Work function and image strength from tunnelling currents and their slopes

Model

A tip and a surface of equal work function φ face each other across a vacuum gap s. The image force is represented by the mean barrier

φ_m = φ − a/s,

where φ and the image strength a ≥ 0 are independent of s, and s > a/φ. At fixed bias the current is taken to be

I = I₀ exp(−y),  y = A s √φ_m,  A = √(8m)/ħ.  (1)

The prefactor I₀ is independent of s, and m is the free-electron mass, so that A = 10.246 nm⁻¹ eV^(−1/2). The logarithmic slope is k = −d ln I/ds, and the apparent barrier height is defined as φ_app = (ħ²/8m)k² = (k/A)². All results below rest on these premises.

Statements

The apparent barrier has no term of first order in a:

φ_app = φ + a²/(4s²φ_m) = φ + a²/(4φs²) + O(a³).  (2)

The current does have one. Relative to its value for a = 0 at the same gap,

ln[I/I(a = 0)] = Aa/(2√φ) + O(a²).  (3)

Method 1 uses the current and the slope at one gap. With p = y/(As), y = ln(I₀/I) and q = k/A, data that satisfy q ≥ p > 0 give

φ = 2pq − p²,  a = 2sp(q − p).  (4)

Method 2 uses the slopes k₁ and k₂ at two gaps s₁ < s₂ and needs no value of I₀. With the length b = a/(2φ) and the function f(s) = (s − b)²/[s(s − 2b)],

f(s₁)/f(s₂) = (k₁/k₂)²,  φ = (k₁/A)²/f(s₁),  a = 2φb.  (5)

If k₁ > k₂, the first of these equations has one and only one root in 0 < b < s₁/2.

Data

The following readings are made for the exercise and stand for a gold tip above a gold surface at a bias V = 0.1 V.

Gap s₁ = 0.60 nm: current I₁ = 60 pA, slope k₁ = 24.1 nm⁻¹.
Gap s₂ = 0.80 nm: slope k₂ = 23.9 nm⁻¹.

The prefactor is assumed to be I₀ = 2e²V/h = 7.75 × 10⁻⁶ A, where e is the elementary charge. Four independent errors are assigned, with standard uncertainties of 0.05 nm⁻¹ for each slope, 0.1 for y (covering both I₁ and I₀), and 0.01 nm for an offset common to both gaps. The unknowns are φ and a.

Inferred parameters

Method 1 at s₁ has y = 11.77, p = 1.914 eV^(1/2) and q = 2.352 eV^(1/2). Equation (4) gives

φ = 5.34 ± 0.04 eV,  a = 1.01 ± 0.08 eV nm.

These parameters predict k₂ = 23.89 nm⁻¹, which agrees with the unused reading within its uncertainty.

Method 2 has the root b = 0.0928 nm. Equation (5) gives

φ = 5.35 ± 0.05 eV,  a = 0.99 ± 0.13 eV nm.

With the parameters of method 1, the image force at s₁ lowers the mean barrier by 1.68 eV, to 3.66 eV, and multiplies the current by 11.5. The apparent barrier is 5.53 eV, which lies above φ by 0.19 eV. The leading term a²/(4φs²) accounts for 0.13 eV of this excess, the fraction φ_m/φ = 0.69.

Proof of the cancellation

Write y = A√(φs² − as). Differentiation gives

k = dy/ds = A(2φs − a)/[2√(φs² − as)].

Square this and use (2φs − a)² = 4φ(φs² − as) + a². The result is

(k/A)² = φ + a²/[4(φs² − as)].

Since φs² − as = s²φ_m, this is the first form of (2). Expanding 1/φ_m in powers of a gives the second.

Completing the square in y gives

y = A√φ √[(s − b)² − b²] = A√φ (s − b) + O(b²).  (6)

To first order the image force therefore acts as a shortening of the gap by b. This adds the constant A√φ b = Aa/(2√φ) to ln I, which proves (3), and a constant does not contribute to the slope.

The apparent barrier stays much closer to the work function than the mean barrier does, and approaches it from above as the gap widens, while φ_m lies below it by a/s. Both are plotted against s for the parameters of method 1, φ = 5.34 eV and a = 1.01 eV nm, with the two slope readings shown as (k/A)². The second-order form of (2) underestimates the excess φ_app − φ, most strongly at small gaps, where φ_m falls well below φ.

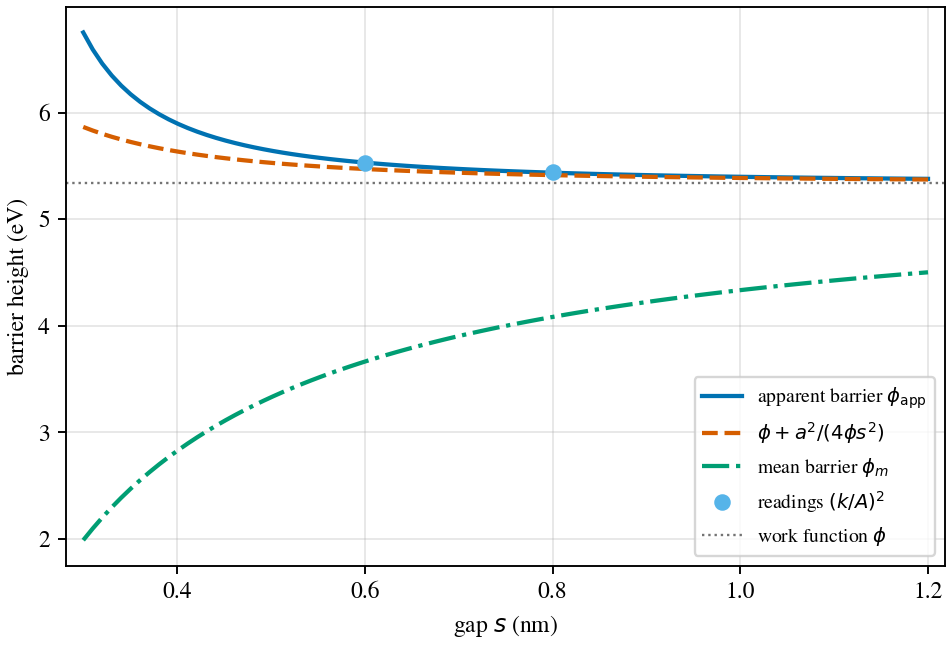

Proof of the two inversions

By (1), p = √φ_m. Differentiating y = As√φ_m as a product gives

q = p + a/(2sp).

Hence a = 2sp(q − p), which is non-negative for q ≥ p. Inserting it in φ = p² + a/s gives φ = 2pq − p² and completes (4). Equivalently, φ_app − φ = (q − p)².

For method 2, differentiate the unexpanded form of (6) and square:

(k/A)² = φ(s − b)²/[(s − b)² − b²] = φ f(s).  (7)

The ratio of (7) at the two gaps eliminates φ and yields (5). To count the roots, form

g(s) = ∂ ln f/∂b = 2b/[(s − b)(s − 2b)].

For s > 2b > 0 this function is positive and decreases with s. With g₁ = g(s₁) and g₂ = g(s₂), the logarithm of f(s₁)/f(s₂) thus has the positive derivative Δ = g₁ − g₂ with respect to b. The ratio rises monotonically from 1 at b = 0 to infinity as b approaches s₁/2, so it takes each value above 1 once. Readings with k₁ < k₂ admit no solution in the model.

Propagation of errors

Let δ denote the recorded or inferred value minus the true one. The errors are carried to first order, and independent contributions are added in quadrature.

In method 1, δq = δk/A and δp = δy/(As) − p δs/s. The differentials of (4) are then

δφ = (2p/A) δk + [2(q − p)/(As)] δy − (a/s²) δs,
δa = (2sp/A) δk + [2(q − 2p)/A] δy + 2p² δs.  (8)

An error of plus one standard uncertainty in each datum contributes as follows.

Slope k₁: δφ = 0.019 eV, δa = 0.011 eV nm.
Exponent y: δφ = 0.014 eV, δa = -0.029 eV nm.
Gap offset: δφ = -0.028 eV, δa = 0.073 eV nm.

The gap offset is the largest contribution to both. As a → 0, q − p vanishes, and the δy and δs terms drop out of δφ. The δs term of δa tends to 2φ δs, so a gap offset is read as an equal change of b, in agreement with (6).

In method 2, f depends on b and s through b/s, so ∂ ln f/∂s = −(b/s)g. With εᵢ = δkᵢ/kᵢ, the logarithmic differential of (7) at each gap is

2εᵢ = δφ/φ + gᵢ(δb − b δs/sᵢ),  i = 1, 2.

Solving this pair gives

δb = [2(ε₁ − ε₂) + b(g₁/s₁ − g₂/s₂) δs]/Δ,
δφ/φ = [2(g₁ε₂ − g₂ε₁) − b g₁g₂(1/s₁ − 1/s₂) δs]/Δ,  (9)

and δa/a = δφ/φ + δb/b. Here g₁ = 0.883 nm⁻¹ and g₂ = 0.427 nm⁻¹, and the contributions are these.

Slope k₁: δφ = -0.021 eV, δa = 0.094 eV nm.
Slope k₂: δφ = 0.043 eV, δa = -0.090 eV nm.
Gap offset: δφ = -0.002 eV, δa = 0.020 eV nm.

The slope errors together contribute 12 times as much to the uncertainty of a as the slope error does in method 1. For small b, g tends to 2b/s², and the slope term of (9) becomes

δb/b = (ε₁ − ε₂)/[b²(1/s₁² − 1/s₂²)].

In method 2, whose first-order propagation presupposes |δb| ≪ b, the coefficients of the slope errors in δa/a therefore scale as 1/a² for small a. In method 1 the coefficients of δa in (8) stay finite, so those of δa/a scale as 1/a. For the present data the two slopes fix φ to 0.90 % and a to 13 %.

An error of the length scale is separate from the four errors above. If all recorded lengths are λ times the true ones, the recorded slopes are divided by λ. The exponent y is unchanged when s, φ and a are replaced by λs, φ/λ² and a/λ, so both methods return φ/λ² and a/λ. Lengths overstated by 1 % lower the inferred φ by about 0.1 eV, which exceeds its standard uncertainty in either method.

Comparison with the generating values

The readings are the rounded values of (1) and its slope for φ = 5.33 eV, the compiled work function of Au(111) (Patra 2017), and an assumed image strength a = 1.0 eV nm. Both methods recover these two parameters of the model within one standard uncertainty.